# The gate length averaged over a finite width, with comments on each step

A gate line runs along $y$ and covers a channel of width $W$, $0\le y\le W$. The local gate length $L(y)$ has the mean $\mu$, the variance $s^2$ and the covariance $s^2e^{-|y-y'|/\xi}$, with $\xi$ the correlation length. The width-averaged gate length then has the variance

$$V=\mathrm{Var}\!\left[\frac1W\int_0^W L(y)\,dy\right]=2s^2\,\frac{\xi}{W}\left[1-\frac{\xi}{W}\left(1-e^{-W/\xi}\right)\right],$$

which tends to $s^2$ for $W\ll\xi$ and to $2s^2\xi/W$ for $W\gg\xi$.

Means $\langle\cdot\rangle$ and variances refer to an ensemble of nominally identical devices. The short forms $w=W/\xi$, $\ell(y)=L(y)-\mu$ and $g(w)=V/s^2$ are used throughout. Each comment below takes up one phrase of this statement or one step behind it.

## Comment 1, on "the variance $s^2$"

*The symbol $s$ belongs to the distance between two edges, not to the position of one edge.*

**Problem 1.** The gate has a left edge $x_1(y)$ and a right edge $x_2(y)$. Each edge position has the variance $\sigma_e^2$ and the covariance $\sigma_e^2e^{-|y-y'|/\xi}$ along the line. The cross-covariance of the two edges is $\rho\,\sigma_e^2e^{-|y-y'|/\xi}$, with $-1\le\rho\le1$. Find the covariance of $L=x_2-x_1$.

**Solution.** The covariance is linear in each argument, so that

$$\mathrm{Cov}[L(y),L(y')]=\mathrm{Cov}[x_2,x_2']+\mathrm{Cov}[x_1,x_1']-\mathrm{Cov}[x_2,x_1']-\mathrm{Cov}[x_1,x_2'],$$

where a prime marks the position $y'$. The first two terms give $2\sigma_e^2e^{-|y-y'|/\xi}$, and the last two subtract $2\rho\sigma_e^2e^{-|y-y'|/\xi}$. Hence the length keeps the exponential form and the correlation length of the edges, and

$$s^2=2\sigma_e^2(1-\rho).$$

Uncorrelated edges give $s=\sqrt2\,\sigma_e$. For $\rho=1$ the edges move together: the line wiggles at constant length, and $s=0$. Putting $\sigma_e$ in place of $s$ for uncorrelated edges would halve the variance $V$.

## Comment 2, on "the width-averaged gate length has the variance"

*The square of one integral becomes a double integral with two separate variables.*

**Problem 2.** Express $V$ through the covariance $C(y-y')=\langle\ell(y)\ell(y')\rangle$, for any continuous $C$.

**Solution.** Divide the width into $n$ equal strips with midpoints $y_i$. The mean of the $n$ local lengths deviates from $\mu$ by $\frac1n\sum_i\ell(y_i)$. Squaring this sum requires a second index, since every strip is multiplied by every strip:

$$\left\langle\Big(\frac1n\sum_i\ell(y_i)\Big)^2\right\rangle=\frac1{n^2}\sum_{i}\sum_{j}C(y_i-y_j).$$

With strips of width $W/n$, the right side is a Riemann sum over the square $0\le y,y'\le W$, divided by $W^2$. Continuity of $C$ makes the sum converge, and it makes the strip average converge in mean square to the integral average. Therefore

$$V=\frac1{W^2}\int_0^W\!\!\int_0^W C(y-y')\,dy\,dy'.$$

The $n$ diagonal terms contribute $s^2/n$, which vanishes as $n\to\infty$. What remains comes from pairs of different positions, so $V$ is fixed by the correlation between them. No Gaussian distribution was needed, since the covariance suffices.

## Comment 3, on the step from two integrals to one

*The weight $W-u$ counts how many pairs of positions lie a distance $u$ apart.*

**Problem 3.** Show that for an even function $C$

$$V=\frac{2}{W^2}\int_0^W (W-u)\,C(u)\,du .$$

**Solution.** The integrand $C(y-y')$ does not change when $y$ and $y'$ are exchanged. The square therefore contributes twice the triangle $y>y'$. In the triangle put $u=y-y'$ and keep $y'$ as the second variable. At fixed $y'$ this is a shift, so $dy=du$ and the Jacobian is 1.

The limits follow from $y=y'+u\le W$. For a given $u$ between 0 and $W$, the position $y'$ runs from 0 to $W-u$. The integrand does not depend on $y'$, so the inner integral gives the length $W-u$ of that range. This yields the stated formula.

Setting $C=1$ checks the prefactor: $\frac{2}{W^2}\int_0^W(W-u)\,du=1$. Hence $p(u)=2(W-u)/W^2$ is the normalised distribution of the distance between two positions drawn independently and uniformly from the width. Its mean is

$$\int_0^W u\,p(u)\,du=\frac{2}{W^2}\left(\frac{W^3}{2}-\frac{W^3}{3}\right)=\frac W3 .$$

## Comment 4, on the closed form

*The inner bracket $1-e^{-W/\xi}$ comes from the finite width, through the upper limit of the integral.*

**Problem 4.** Evaluate $V$ for $C(u)=s^2e^{-|u|/\xi}$.

**Solution.** Integrate by parts, with $W-u$ differentiated and $e^{-u/\xi}$ integrated to $-\xi e^{-u/\xi}$:

$$\int_0^W(W-u)e^{-u/\xi}du=\Big[-\xi(W-u)e^{-u/\xi}\Big]_0^W-\xi\int_0^We^{-u/\xi}du .$$

The boundary term vanishes at $u=W$ and gives $+\xi W$ from $u=0$. The remaining integral is $\xi(1-e^{-W/\xi})$. Thus

$$\int_0^W(W-u)e^{-u/\xi}du=\xi W-\xi^2\left(1-e^{-W/\xi}\right).$$

Multiplication by $2s^2/W^2$ gives the closed form for $V$. In terms of $w$,

$$g(w)=\frac{V}{s^2}=\frac{2}{w^2}\left(w-1+e^{-w}\right).$$

The substitution $u=Wt$ before integration gives an equivalent form that serves the next comments:

$$g(w)=2\int_0^1(1-t)\,e^{-wt}\,dt .$$

For $t>0$ the factor $e^{-wt}$ falls as $w$ grows, so $g$ decreases strictly with the width.

## Comment 5, on "tends to $s^2$ for $W\ll\xi$"

*In the closed form the prefactor $2\xi/W$ diverges while the bracket vanishes, so the limit needs the second order of the exponential.*

**Problem 5.** Find the narrow limit of $g$ and bounds on its approach that hold for every $w>0$.

**Solution.** Inserting $e^{-w}\approx1-w$ into $w-1+e^{-w}$ gives zero, which says nothing about the ratio to $w^2$. The next term, $w^2/2$, gives $g\to1$.

The integral form supplies the bounds. For $x\ge0$ one has $1-x\le e^{-x}\le1-x+x^2/2$. Put $x=wt$, multiply by $2(1-t)$ and integrate over $t$ from 0 to 1. The required integrals are

$$2\int_0^1(1-t)\,dt=1,\qquad 2\int_0^1(1-t)\,t\,dt=\frac13,\qquad \int_0^1(1-t)\,t^2dt=\frac1{12}.$$

Hence

$$1-\frac w3\;\le\;g(w)\;\le\;1-\frac w3+\frac{w^2}{12}.$$

The first correction is $-W/(3\xi)$, which is minus the mean pair distance of Comment 3 divided by $\xi$.

## Comment 6, on "tends to $2s^2\xi/W$ for $W\gg\xi$"

*The factor 2 appears because each position is correlated with neighbours on both sides.*

**Problem 6.** Obtain the wide limit, and find how many uncorrelated gate lengths the width is worth.

**Solution.** For $w\to\infty$ the bracket in $V$ tends to 1, leaving $V\to2s^2\xi/W$. The length $2\xi$ is the two-sided area under the normalised covariance:

$$\int_{-\infty}^{\infty}e^{-|u|/\xi}du=2\xi .$$

The mean of $N$ uncorrelated values, each of variance $s^2$, has the variance $s^2/N$. Define accordingly $N_{\rm eff}=s^2/V=1/g$. Then

$$N_{\rm eff}=\frac w2\,\frac{1}{1-(1-e^{-w})/w}=\frac{W}{2\xi}+\frac12+O\!\left(\frac{\xi}{W}\right)\qquad(W\gg\xi).$$

Cutting the width into pieces of length $\xi$ and calling them independent would give $N=W/\xi$, twice the leading term. In the other limit $N_{\rm eff}\to1$. Since $g<1$ for $w>0$, $N_{\rm eff}$ never falls below 1, whereas $W/(2\xi)$ falls to zero with the width.

## Comment 7, on where the rest of $s^2$ goes

*Averaging does not destroy variance. It divides it between devices and the interior of each device.*

**Problem 7.** Let $\bar L$ be the width-averaged length of one device. Find the expected mean-square deviation of $L(y)$ from $\bar L$ inside that device,

$$D=\left\langle\frac1W\int_0^W\big[L(y)-\bar L\big]^2dy\right\rangle .$$

**Solution.** Write $\bar\ell=\bar L-\mu$, so that $L-\bar L=\ell-\bar\ell$. Expanding the square and using $\frac1W\int_0^W\ell\,dy=\bar\ell$ gives

$$\frac1W\int_0^W(\ell-\bar\ell)^2dy=\frac1W\int_0^W\ell^2dy-\bar\ell^{\,2}.$$

The ensemble mean of the first term is $s^2$ and that of the second is $V$. Therefore

$$D=s^2-V=s^2\,[1-g(w)] .$$

By the lower bound of Comment 5, $D\le s^2W/(3\xi)$. A width much smaller than $\xi$ thus holds an almost straight-edged gate of nearly constant length, and the variance reappears as a difference from device to device.

## Comment 8, on "averaged over the width" for a fin

*A uniform average over $y$ is a choice of weight. The two sidewalls of a fin sample the gate length at two positions.*

**Problem 8.** Let the gate length depend on $y$ alone and not on the height along the fin. Find the variance of $M=\frac12[L(0)+L(W)]$, the equally weighted mean over the two sidewalls.

**Solution.** At a fixed sidewall all heights share one $y$ and hence one gate length, so averaging over the height removes no variance. The two sidewalls lie a distance $W$ apart, and

$$\mathrm{Var}[M]=\frac14\left(s^2+s^2+2s^2e^{-W/\xi}\right)=\frac{s^2}{2}\left(1+e^{-W/\xi}\right).$$

For small $w$ this is $s^2(1-w/2+\dots)$, compared with $s^2(1-w/3+\dots)$ for the uniform average. For $W\gg\xi$ it stops at $s^2/2$, the value for two uncorrelated samples, while $V$ falls to zero. In both cases the width to insert is the fin width $W$ seen from above. Adding the sidewall heights to $W$ would assign a loss of correlation to the vertical direction, which the premise excludes.

## Comment 9, on a single narrow fin

*Here the fin is narrower than the correlation length, so the full formula is compared with both of its limits.*

**Problem 9.** A gate crosses a single fin of width $W=$ 6 nm, and the correlation length is $\xi=$ 20 nm. The model takes an assumed edge deviation $\sigma_e=$ 0.8 nm and an assumed edge correlation $\rho=$ 0. Find the standard deviation of the width-averaged gate length, the deviation left inside the fin, and the sidewall result. At what width would the variance $V$ drop to half of $s^2$?

**Solution.** Comment 1 gives the local standard deviation $s=\sqrt{2(1-\rho)}\,\sigma_e=$ 1.13 nm. The width ratio is $w=W/\xi=$ 0.300. The formulas of Comments 4, 7 and 8 then give:

| Quantity | Variance divided by $s^2$ | Standard deviation (nm) |
|---|---|---|
| Uniform average over the width, $V$ | 0.907 | 1.08 |
| Deviation inside the fin, $D$ | 0.0929 | 0.345 |
| Mean of the two sidewalls, $\mathrm{Var}[M]$ | 0.870 | 1.06 |

The bounds of Comment 5 place $V/s^2$ between 0.900 and 0.9075, and the full formula gives 0.9071. Averaging over the fin lowers the standard deviation of the gate length by 4.76 percent. The fin is worth $N_{\rm eff}=$ 1.10 uncorrelated gate lengths.

The wide-limit expression $2\xi/W$ would give $V/s^2=$ 6.67. This exceeds 1 and contradicts the bound $V\le s^2$, so that expression cannot be used here.

The curve of the uniform average stays close to the narrow limit at the fin width and joins the line $2\xi/W$ only when $W$ is much larger than $\xi$. The variances, divided by $s^2$, are plotted against the width $W$ at the fixed correlation length $\xi=$ 20 nm. The mean of the two sidewalls instead levels off at 1/2.

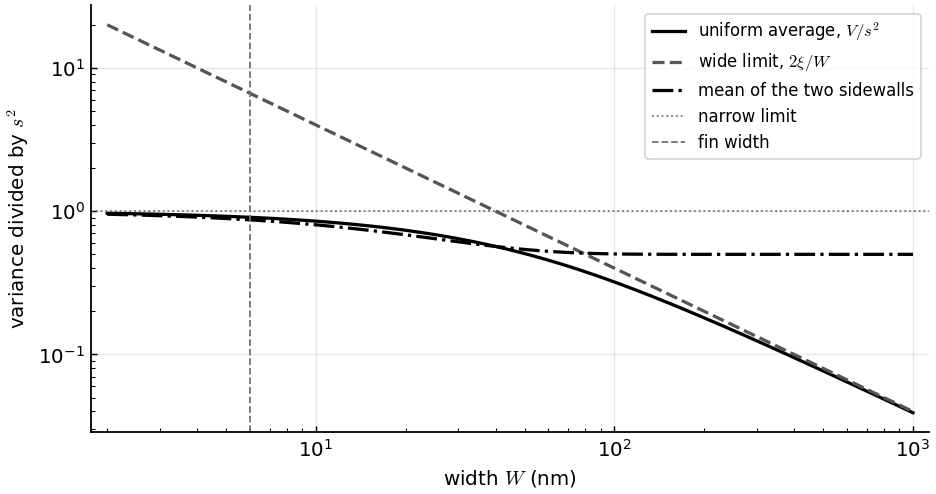

For the last question solve $g(w)=1/2$. Since $g$ decreases strictly from 1 to 0, there is one solution, $w=$ 2.56. It corresponds to a continuous channel of width 51.1 nm, which is 8.52 times the width of the fin.

The ratios in the table follow from $W$ and $\xi$ with the exponential covariance. The standard deviations in nanometres also rest on the assumed $\sigma_e$ and $\rho$, and they scale in proportion to $\sigma_e$. In this model the local gate-length variation passes almost undiminished into a difference between one single-fin device and the next.